Dear colleague,

Suppose that the water on your surface is held with desorption energies spread evenly over a band. The fraction retained during a purge then falls linearly with the logarithm of time, as long as the desorption front lies well inside the band:

$$\theta(t)\simeq 1-\frac{kT}{W}\left[\ln(\nu t)-\frac{E_{\min}}{kT}+\gamma\right].$$

Here $k$ is Boltzmann's constant, $T$ the temperature, $\nu$ the attempt frequency, $E_{\min}$ the lower edge of the band, $W$ its width, and $\gamma$ Euler's constant, 0.5772. The derivation below also gives the exact expression for the model and a bound on what the logarithmic law leaves out.

## Premises

1. Each adsorbed molecule has a fixed desorption energy $E$. Molecules do not hop between sites and do not influence one another.
2. The sites are numerous enough for a continuous distribution. Their energies are uniform, with density $1/W$ for $E_{\min}\le E\le E_{\min}+W$ and zero elsewhere.
3. At $t=0$, when the purge begins, every site is occupied.
4. Desorption is first order with rate constant $\nu e^{-E/kT}$. The frequency $\nu$ is the same for all sites, and $T$ is constant.
5. The purge removes every desorbed molecule, so nothing readsorbs.

The retained fraction $\theta(t)$ is the amount of water still adsorbed at time $t$, divided by the amount at $t=0$.

## From one site to the whole band

Let $p(E,t)$ be the probability that a site of energy $E$ is still occupied. Premises 1, 4 and 5 give

$$\frac{\partial p}{\partial t}=-\nu e^{-E/kT}\,p .$$

With $p(E,0)=1$ from premise 3, the solution is

$$p(E,t)=\exp\!\left(-\nu t\,e^{-E/kT}\right).$$

Averaging over the uniform distribution gives

$$\theta(t)=\frac1W\int_{E_{\min}}^{E_{\min}+W}\exp\!\left(-\nu t\,e^{-E/kT}\right)dE .$$

Now substitute $s=\nu t\,e^{-E/kT}$, the rate constant multiplied by the elapsed time. Then $dE=-kT\,ds/s$. The lower and upper edges of the band become, respectively,

$$a=\nu t\,e^{-E_{\min}/kT},\qquad b=a\,e^{-W/kT}.$$

Since $b<a$, the minus sign reverses the limits:

$$\theta(t)=\frac{kT}{W}\int_b^a\frac{e^{-s}}{s}\,ds
=\frac{kT}{W}\left[E_1(b)-E_1(a)\right],\qquad
E_1(x)=\int_x^\infty\frac{e^{-s}}{s}\,ds .$$

No approximation has been made so far.

## Where the logarithm and Euler's constant come from

We need $E_1(b)$ in a form that shows its behaviour at small $b$. For $x>0$, integration by parts gives

$$E_1(x)=-e^{-x}\ln x+\int_x^\infty e^{-s}\ln s\,ds .$$

The standard integral $\int_0^\infty e^{-s}\ln s\,ds=-\gamma$ turns this into

$$E_1(x)=-\gamma-\ln x+\left[(1-e^{-x})\ln x-\int_0^x e^{-s}\ln s\,ds\right].$$

The bracket is itself the result of an integration by parts. Define

$$J(x)=\int_0^x\frac{1-e^{-s}}{s}\,ds .$$

Integrating $1/s$ to $\ln s$, and using $(1-e^{-s})\ln s\to0$ as $s\to0$, reproduces the bracket. Hence

$$E_1(x)=-\gamma-\ln x+J(x).$$

Apply this identity at $x=b$, where $\ln b=\ln a-W/kT$:

$$\theta(t)=\frac{kT}{W}\left[-\gamma-\ln a+\frac{W}{kT}+J(b)-E_1(a)\right].$$

The term $W/kT$ produces the leading 1, so

$$\theta(t)=1-\frac{kT}{W}\left(\ln a+\gamma\right)+r(t),\qquad
r(t)=\frac{kT}{W}\left[J(b)-E_1(a)\right].$$

Because $\ln a=\ln(\nu t)-E_{\min}/kT$, dropping $r(t)$ gives the law at the head of this letter.

## What may be dropped, and when

For $s>0$ we have $0<(1-e^{-s})/s<1$, hence $0<J(b)<b$. For $s>a$ we have $1/s<1/a$, hence $0<E_1(a)<e^{-a}/a$. The omitted term therefore obeys

$$-\frac{kT}{W}\,\frac{e^{-a}}{a}<r(t)<\frac{kT}{W}\,b .$$

Both bounds tend to zero when $a\gg1$ and $b\ll1$. To read these conditions as energies, define the desorption front

$$E_f(t)=kT\ln(\nu t).$$

A site at this energy has rate constant $1/t$ and occupancy $1/e$. Since $a=e^{(E_f-E_{\min})/kT}$ and $b=e^{-(E_{\min}+W-E_f)/kT}$, the conditions say that the front lies many $kT$ above the lower edge and many $kT$ below the upper edge. In terms of time,

$$t_1\ll t\ll t_2,\qquad t_1=\frac{e^{E_{\min}/kT}}{\nu},\qquad t_2=t_1e^{W/kT}.$$

## What the constant means

Imagine a sharp front, with all sites below $E_f$ empty and all sites above it full. It would retain $1-(E_f-E_{\min})/W$. The logarithmic law retains less, by $\gamma kT/W$.

The difference comes from the shape of the front. With $y=(E-E_f)/kT$, the occupancy is $\exp(-e^{-y})$. Relative to the sharp front, the sites above $E_f$ have lost, in units of $kT/W$,

$$\int_0^\infty\left[1-\exp(-e^{-y})\right]dy=J(1),$$

while the sites below it have kept

$$\int_{-\infty}^0\exp(-e^{-y})\,dy=E_1(1).$$

Both follow from $s=e^{-y}$, with the band edges taken far from the front. The identity for $E_1$ at $x=1$ gives $J(1)-E_1(1)=\gamma$. The extra loss above the front thus exceeds the extra retention below it by exactly the amount in the law.

## What a purge curve can tell you

Differentiating the exact expression, with $da/dt=a/t$ and $db/dt=b/t$, gives

$$-\frac{d\theta}{dt}=\frac{kT}{Wt}\left(e^{-b}-e^{-a}\right)\simeq\frac{kT}{Wt}.$$

The loss rate falls as $1/t$ inside the window, although every individual site empties exponentially. Each tenfold increase in purge time removes the same fraction of the initial water:

$$\theta(t)-\theta(10t)\simeq\frac{kT}{W}\ln10 ,$$

provided that both times lie in the window. If you plot $\theta$ against $\ln t$, the slope is $-kT/W$ and yields $W$ directly.

The same curve cannot separate $\nu$ from $E_{\min}$. Raise $E_{\min}$ by $\Delta$ and multiply $\nu$ by $e^{\Delta/kT}$: both $a$ and $b$ stay unchanged at every time, and so does the exact $\theta(t)$. A curve at one temperature therefore constrains the combination $\ln\nu-E_{\min}/kT$.

## A purge at 100 °C

Take a model of water on amorphous alumina, purged for 10 s at 100 °C, or 373.15 K. I assume $\nu=$ 1 × 10¹³ s$^{-1}$, $E_{\min}=$ 0.8 eV and $W=$ 0.8 eV. The results belong to this model and are not measured properties of alumina.

The thermal energy is $kT=$ 32.2 meV, so $kT/W=$ 0.0402. The front stands at $E_f=$ 1.04 eV, inside a band that runs from 0.8 to 1.6 eV. The edge parameters are $a=$ 1570 and $b=$ 2.46 × 10⁻⁸, and the window extends from $t_1=$ 0.00638 s to $t_2=$ 4.07 × 10⁸ s. The logarithmic law then gives

$$\theta\simeq1-\frac{kT}{W}\left(\ln a+\gamma\right),$$

with $\ln a=$ 7.36, hence a retained fraction of 0.6811. Direct numerical integration over the band gives 0.6811. The upper bound on the omitted term is 9.9 × 10⁻¹⁰.

The logarithmic law is compared with the exact $\theta(t)$ over a wide range of purge times, with $T$ held at 100 °C, $\nu$ at 1 × 10¹³ s$^{-1}$, and both $E_{\min}$ and $W$ at 0.8 eV. The two curves coincide well inside the window between $t_1$ and $t_2$. Outside it the exact fraction levels off at 1 and at 0, while the logarithmic law runs on past both values.

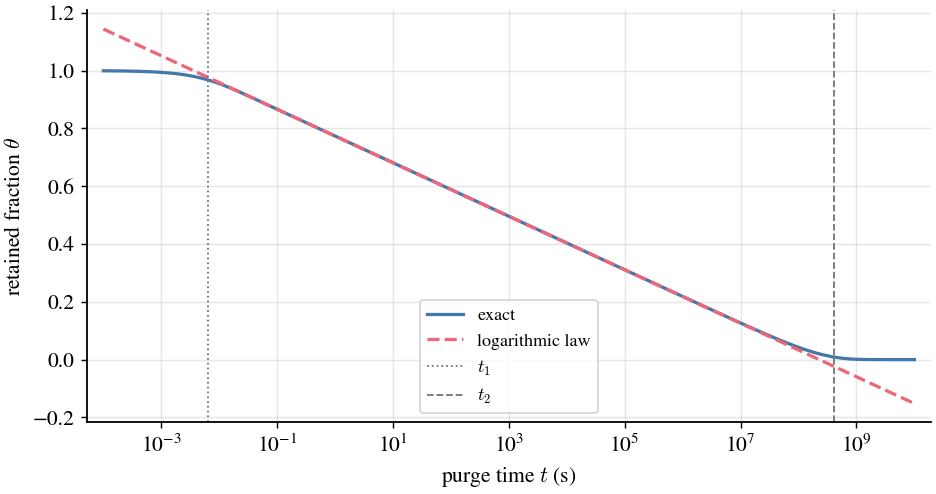

Extending the purge tenfold, to 100 s, lowers the retained fraction to 0.5885. The first 10 s remove 31.9 % of the initial water, and the whole extension removes a further 9.26 %.